Ions drift towards a plane, with a Maxwellian spread of temperature $T$ (in energy units) about the drift speed $u$. Consider only those moving inward. Their mean normal energy, that of motion perpendicular to the plane, can be found in two ways: average over the ions present in a small volume at one instant, or over the ions that cross the plane during some time. Fast ions cross more often, so the second mean is larger.

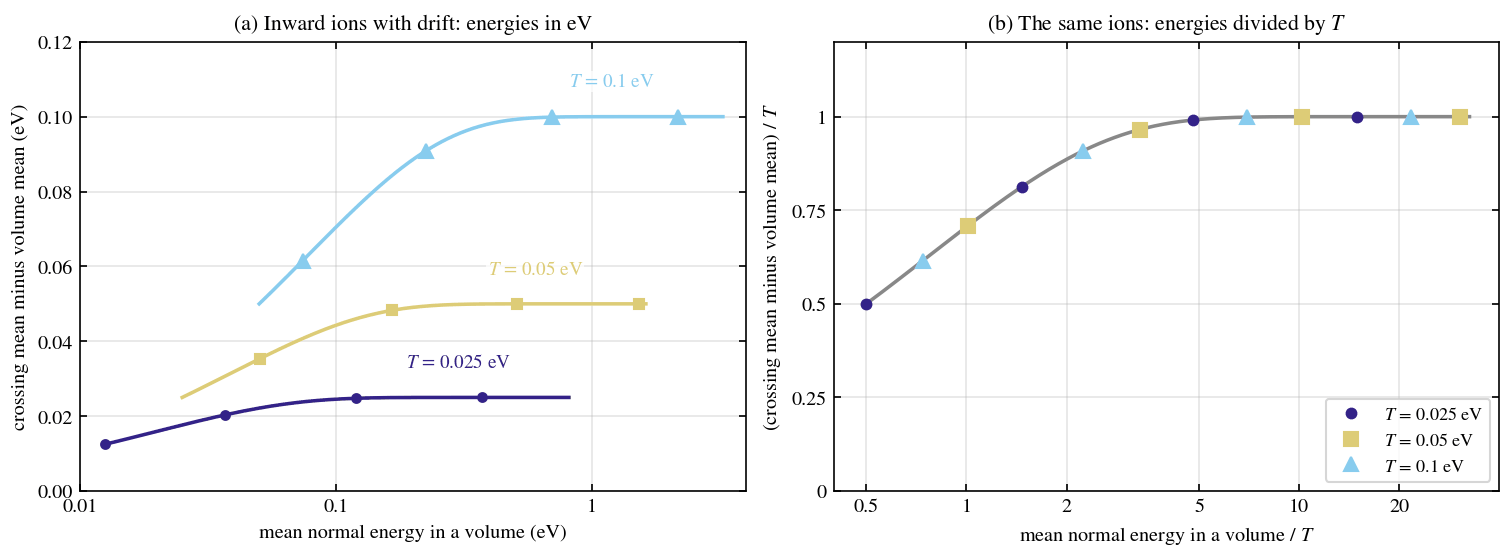

Follow any curve in panel (a) to the right, where the drift is strong. It becomes level, and its height equals the temperature on its label. The drift has cancelled. An ion with speed $u+\delta$ has an energy about $mu\delta$ above the average, and is counted more often by a factor $1+\delta/u$. The product adds $m\langle\delta^2\rangle=T$ to the mean, whatever the value of $u$. For a fast beam of this kind, subtracting the two means therefore measures its temperature.

For slower ions, use the whole curve. Suppose the volume mean is 0.10 eV and the crossing mean 0.17 eV. Mark this pair in panel (a), at a height of 0.07 eV: the curve through your mark gives $T$. Panel (b) shows how large the volume mean must be, in units of $T$, before simple subtraction is enough.